# Office hours: an electron that keeps time with the sheath

**Lecturer:** Take one powered electrode with its normal along $x$. Its sheath edge sits at $s(t)$, and the plasma fills $x>s(t)$. A uniform magnetic field $\mathbf B=B\hat{\mathbf z}$ lies parallel to the electrode. These are the premises:

- The electron has charge $-e$ with $e>0$, mass $m$, and moves nonrelativistically.
- No electric field acts on it on the plasma side of the sheath edge, and it has no collisions until Problem 6.
- The sheath edge is a smooth, rigid, heavy reflector that turns electrons of any energy around instantly. The electrode is unbounded along $y$.
- The edge moves as $s(t)=\bar s+(u_0/\omega)\sin\omega t$, so its velocity is $u_0\cos\omega t$, positive toward the plasma.

I write $u_s$ for the edge velocity at the moment of a reflection, $v_0$ for the electron's speed before the first reflection, and $v_N$ for its speed after the $N$th.

**Student:** And the claim is that driving at twice the cyclotron frequency makes every reflection push the same way? I would have bet on driving at the cyclotron frequency itself.

**Lecturer:** Then we test your bet on the way.

## Problem 1. When does the electron come back?

An electron leaves the plane $x=x_0$ with speed $v$ at an angle $\theta$ from the normal, measured toward $+y$, with $-\pi/2<\theta<\pi/2$. Find the time until it returns to that plane, and specialise to normal departure.

### Solution

**Lecturer:** Start from $m\dot{\mathbf v}=-e\,\mathbf v\times\mathbf B$. Here $\mathbf v\times\mathbf B=(v_yB,\,-v_xB,\,0)$. With $\omega_c=eB/m$ this gives

$$\dot v_x=-\omega_c v_y,\qquad \dot v_y=\omega_c v_x .$$

The velocity vector turns at the rate $\omega_c$ with constant length:

$$v_x=v\cos(\theta+\omega_c\tau),\qquad v_y=v\sin(\theta+\omega_c\tau),$$

where $\tau$ is the time since departure. Integrating $v_x$ gives

$$x-x_0=\frac{v}{\omega_c}\left[\sin(\theta+\omega_c\tau)-\sin\theta\right].$$

The first positive time at which the bracket vanishes satisfies $\theta+\omega_c\tau=\pi-\theta$, so

$$\tau_{\rm ret}=\frac{\pi-2\theta}{\omega_c},\qquad \tau_{\rm ret}=\frac{\pi}{\omega_c}\ \text{ for }\theta=0 .$$

**Student:** The speed has dropped out. Why doesn't a faster electron get back sooner?

**Lecturer:** Because its path is longer in the same proportion. For $\theta=0$ the path is a half circle of radius $v/\omega_c$ and length $\pi v/\omega_c$. Divide by $v$ and you have $\pi/\omega_c$.

**Student:** But the angle has not dropped out. After a few bounces, won't the departure be oblique?

**Lecturer:** Look at the arrival. For $\theta=0$ the velocity has turned by $\pi$, so the electron arrives with $\mathbf v=-v\hat{\mathbf x}$. That is normal incidence. A smooth reflector whose motion is along $x$ leaves $v_y=0$ unchanged, so the next departure is normal too. Each arc carries the electron a distance $2v/\omega_c$ along $y$.

## Problem 2. How large is one kick?

An electron arrives with velocity $-v\hat{\mathbf x}$ at a sheath edge moving with velocity $u_s\hat{\mathbf x}$. Find its speed after the reflection and its energy gain.

### Solution

**Lecturer:** Go to the frame that moves with the edge at that instant. The electron comes in with velocity $-(v+u_s)$. A heavy, lossless reflector reverses it to $+(v+u_s)$. Returning to the laboratory frame adds $u_s$:

$$v'=v+2u_s .$$

The energy gain is

$$\Delta E=\tfrac12 m\left[(v+2u_s)^2-v^2\right]=2mu_s(v+u_s).$$

**Student:** Doesn't the magnetic force also contribute during the reflection?

**Lecturer:** Its size is finite and the reflection takes no time in this model, so its impulse is zero. Between reflections it is perpendicular to $\mathbf v$ and does no work. The energy comes from the moving sheath.

**Student:** Then a retreating sheath takes energy away.

**Lecturer:** Yes, put $u_s<0$ in the same formula. I require $v+2u_s>0$, so that the electron leaves toward the plasma and Problem 1 applies to the next arc.

## Problem 3. Which field locks the phase?

The electron leaves the sheath normally at drive phase $\varphi$. Find the largest magnetic field for which a fixed reflecting plane is met again at the same drive phase. Then let the plane move, and show what speed suffices to keep the result.

### Solution

**Lecturer:** First neglect the displacement of the sheath edge but keep its velocity. The return time is $\pi/\omega_c$. Equal phase requires a whole number $n$ of drive periods:

$$\frac{\pi}{\omega_c}=n\,\frac{2\pi}{\omega}\quad\Longrightarrow\quad \omega_c=\frac{\omega}{2n}.$$

The largest field belongs to $n=1$:

$$\boxed{\omega_c=\frac{\omega}{2}} .$$

**Student:** Now my bet. At $\omega_c=\omega$ the electron completes one full turn per drive period. Isn't that the natural resonance?

**Lecturer:** The sheath interrupts the turn after half a circle. At $\omega_c=\omega$ the electron is back after $\pi/\omega$, half a drive period. The sheath velocity has then changed sign. The kicks are $+2u_s$, $-2u_s$, $+2u_s$ and so on, and each pair adds up to zero.

**Student:** All right, I lose that one. But you held the plane still while letting it have a velocity. Something with a velocity moves. Doesn't the electron hit the sheath early or late?

**Lecturer:** Let us calculate it with the moving edge. At $\omega_c=\omega/2$ the distance from the edge to the electron is

$$D(\tau)=\frac{2v}{\omega}\sin\frac{\omega\tau}{2}-\frac{u_0}{\omega}\left[\sin(\varphi+\omega\tau)-\sin\varphi\right].$$

The difference of sines equals $2\sin(\omega\tau/2)\cos(\varphi+\omega\tau/2)$. Hence

$$D(\tau)=\frac{2}{\omega}\sin\frac{\omega\tau}{2}\left[v-u_0\cos\!\left(\varphi+\frac{\omega\tau}{2}\right)\right].$$

For $0<\tau<2\pi/\omega$ the first sine is positive. If $v>u_0$, the bracket is positive as well, so no early encounter takes place. At $\tau=2\pi/\omega$ the distance is zero. The electron meets the edge one period after departure, at the old place and the old phase.

**Student:** So the displacement need not be negligible?

**Lecturer:** Not at this resonance, as long as $v>u_0$. The electron returns to the plane it left, and after one period the edge is back in that plane. Away from resonance the edge can be elsewhere when the electron crosses the old plane. There I shall use the fixed plane as a premise.

## Problem 4. What do $N$ reflections add up to?

At $\omega_c=\omega/2$, with $u_s=u_0\cos\varphi>0$ and $v_1>u_0$, find the speed and the energy gain after $N$ reflections.

### Solution

**Lecturer:** Problem 3 gives every reflection the same $u_s$. Problem 2 gives the step

$$v_{k+1}=v_k+2u_s .$$

Since $u_s>0$, the speed rises at each step, so $v_k>u_0$ continues to hold and the next return is again on time. Adding $N$ equal steps gives

$$\boxed{v_N=v_0+2Nu_s} .$$

The energy gain is

$$E_N-E_0=\tfrac12m\left(v_N^2-v_0^2\right)=2mNu_s\,(v_0+Nu_s).$$

**Student:** The energy gain contains $N^2$, though each kick is the same. Where does the square come from?

**Lecturer:** Each kick adds the same speed. By Problem 2 the energy added is $2mu_s(v+u_s)$, which grows with the speed at arrival. Sum that over $v=v_0+2ku_s$ for $k=0,\dots,N-1$ and you obtain the formula above.

**Student:** And if the electron starts when the sheath retreats?

**Lecturer:** Then $u_s<0$, and the locked phase makes every kick a loss. The formula for $v_N$ holds for as long as the departure speed stays above $u_0$. Resonance repeats the first kick, whichever sign it has.

**Student:** What about the condition $v_1>u_0$? Do I have to check it for every electron?

**Lecturer:** Not for one that starts at the fastest expansion, $\varphi=0$. There $v_1=v_0+2u_0$, which exceeds $u_0$ for every positive $v_0$.

## Problem 5. How well must the field be tuned?

Let the field differ from its resonant value $B_{\rm res}$, defined by $\omega_c=\omega/2$. The first reflection occurs at $\varphi=0$, and the displacement of the sheath edge is neglected. Find $v_N$. For $N>2$, find the field nearest to $B_{\rm res}$ on the weak side at which the $N$ kicks cancel.

### Solution

**Lecturer:** Each return shifts the drive phase by $\pi\omega/\omega_c$. Subtract one full period to get the slip

$$\delta=\frac{\pi\omega}{\omega_c}-2\pi=2\pi\left(\frac{B_{\rm res}}{B}-1\right).$$

The kicks are $2u_0\cos(k\delta)$ with $k=0,\dots,N-1$. To sum them, use

$$2\sin\frac{\delta}{2}\cos(k\delta)=\sin\!\left[(k+\tfrac12)\delta\right]-\sin\!\left[(k-\tfrac12)\delta\right].$$

Neighbouring terms cancel, and what remains is $\sin[(N-\tfrac12)\delta]+\sin(\delta/2)$. Therefore

$$v_N=v_0+2u_0\,S_N,\qquad S_N=\frac{\sin(N\delta/2)\,\cos[(N-1)\delta/2]}{\sin(\delta/2)} .$$

For $\delta\to0$ the sum tends to $N$, which returns Problem 4.

**Student:** The kicks cancel when $\sin(N\delta/2)=0$, so at $\delta=2\pi/N$.

**Lecturer:** They do cancel there, but look at the cosine. It vanishes at $\delta=\pi/(N-1)$, which is smaller than $2\pi/N$ for $N>2$. At that slip the kick phases run evenly from $0$ to $\pi$, and the first kick cancels the last, the second cancels the last but one, and so on. Setting $\delta=\pi/(N-1)$ gives

$$B_{\rm null}=\frac{2(N-1)}{2N-1}\,B_{\rm res}.$$

**Student:** Does the electron keep leaving toward the plasma in the meantime? You required that in Problem 2.

**Lecturer:** It does. The kicks are gains first and losses later, and the total returns to zero at the last one. No partial sum is negative, so the speed never falls below $v_0$.

**Student:** So a longer sequence demands a better field.

**Lecturer:** That follows from the formula: $1-B_{\rm null}/B_{\rm res}=1/(2N-1)$, which decreases as $N$ grows.

The sum of the kicks, $S_N$, is plotted here as a fraction of its resonant value $N$ against $B/B_{\rm res}$, with the first reflection at $\varphi=0$, the edge displacement neglected and $v_0$ large enough that the electron always leaves toward the plasma. All three curves peak at $B=B_{\rm res}$, but the peak narrows as $N$ grows, and the nearest zero on the weak side moves toward resonance.

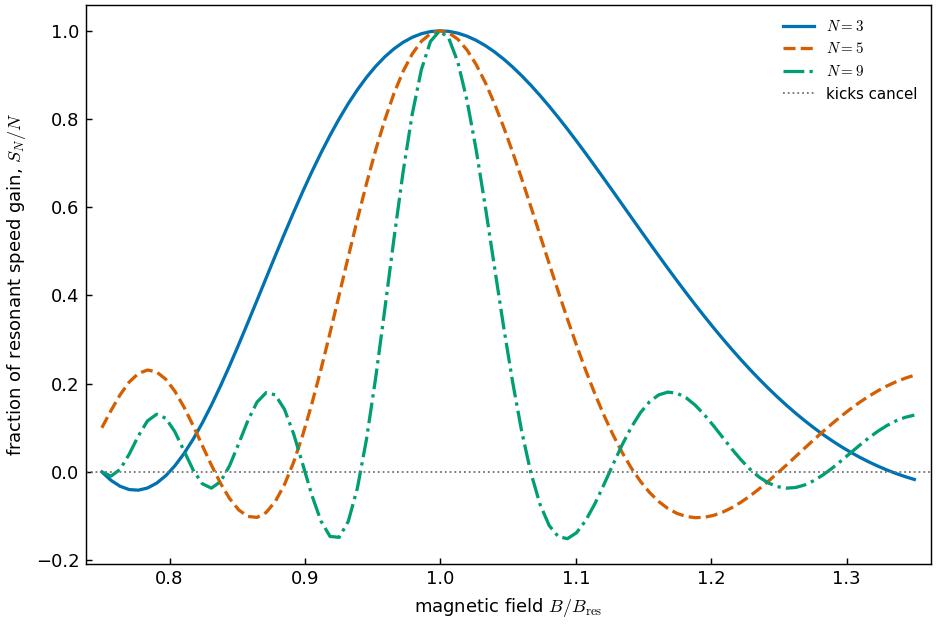

## Problem 6. Chlorine at 100 MHz

A chlorine discharge is driven at 100 MHz in a field of 1.79 mT parallel to the electrode. The gas is Cl$_2$ at 0.5 Pa and 300 K, treated as ideal. For the model, assume:

- a sheath-edge amplitude $a=u_0/\omega$ of 0.5 mm;
- an initial electron energy of 3 eV, all in motion along the normal;
- a distance $d$ of 4 cm from the reflection plane to the opposite sheath at its closest approach;
- a speed-independent rate coefficient $K$ of 10⁻¹³ m³/s for electron collisions with the gas.

The first reflection occurs at the fastest expansion of the sheath. Find the resonant field, follow five reflections, and find the fraction of electrons that reach the fifth without a collision.

### Solution

**Lecturer:** With drive frequency $f=\omega/2\pi$, the condition $eB/m=\omega/2$ becomes

$$B_{\rm res}=\frac{\pi m f}{e}.$$

This gives 1.786 mT. The return time at resonance is one period, 10 ns.

**Student:** Chlorine does not appear in that. Would another gas give the same field?

**Lecturer:** Yes. The formula contains the electron's mass and charge and the drive frequency. The gas enters through collisions, and we shall come to them.

**Student:** My field is 1.79 mT, though, not your value.

**Lecturer:** Use Problem 5. Your field is slightly above resonance, and the electron returns early by a phase of 0.0134 rad each time. For five reflections the fraction of the resonant speed gain that is lost, $1-S_5/5$, is 5.4 × 10⁻⁴. The five kicks would cancel at $B_{\rm null}=\tfrac89B_{\rm res}$, which is 1.59 mT. I therefore continue with the resonant formulas.

The sheath speed is $u_0=\omega a$, or 3.14 × 10⁵ m/s. The initial speed is $v_0=\sqrt{2E_0/m}$, or 1.03 × 10⁶ m/s. Then $v_N=v_0+2Nu_0$ gives the following values, with the orbit radius $v_N/\omega_c$ in the last column.

| $N$ | Speed (m/s) | Energy (eV) | Radius (mm) |
|---|---|---|---|
| 0 | 1.03 × 10⁶ | 3 | 3.27 |
| 1 | 1.66 × 10⁶ | 7.79 | 5.27 |
| 3 | 2.91 × 10⁶ | 24.1 | 9.27 |
| 5 | 4.17 × 10⁶ | 49.4 | 13.3 |

**Student:** The orbit swells. Doesn't it run into the other sheath?

**Lecturer:** The electron moves away from the reflection plane by one orbit radius. After the fifth reflection that is still less than $d$. The condition $v_N/\omega_c<d$ gives

$$N<\frac{\omega_c d-v_0}{2u_0},$$

so the last reflection whose outgoing arc clears the opposite sheath is number 18.

**Student:** And sideways?

**Lecturer:** Between the first and fifth reflections there are four arcs, each with a step $2v_k/\omega_c$ along $y$. Their sum is

$$\frac{2}{\omega_c}\sum_{k=1}^{4}(v_0+2ku_0)=\frac{2}{\omega_c}(4v_0+20u_0),$$

or 6.62 cm. The premise of an unbounded electrode covers this.

**Student:** Now the chlorine. A collision can turn the velocity, and by Problem 1 the return time depends on the angle.

**Lecturer:** So count the electrons that have had none. The gas density is $n_g=p/(k_BT_g)$, or 1.21 × 10²⁰ m⁻³, with $p$ the pressure and $T_g$ the gas temperature. The collision frequency is $\nu=n_gK$, or 1.21 × 10⁷ s⁻¹. Four periods separate the first reflection from the fifth, so with independent collisions at a constant rate the surviving fraction is

$$P_5=e^{-4\nu/f}.$$

Its value is 0.617. These electrons leave the fifth reflection with 49.4 eV, after starting with 3 eV.

**Student:** So the resonant field follows from the drive frequency alone, while the energy rests on the sheath amplitude and starting energy you assumed.

**Lecturer:** And the surviving fraction rests on the assumed rate coefficient. The energies and fractions belong to this model discharge. The timing, $\omega_c=\omega/2$, follows from the half circle.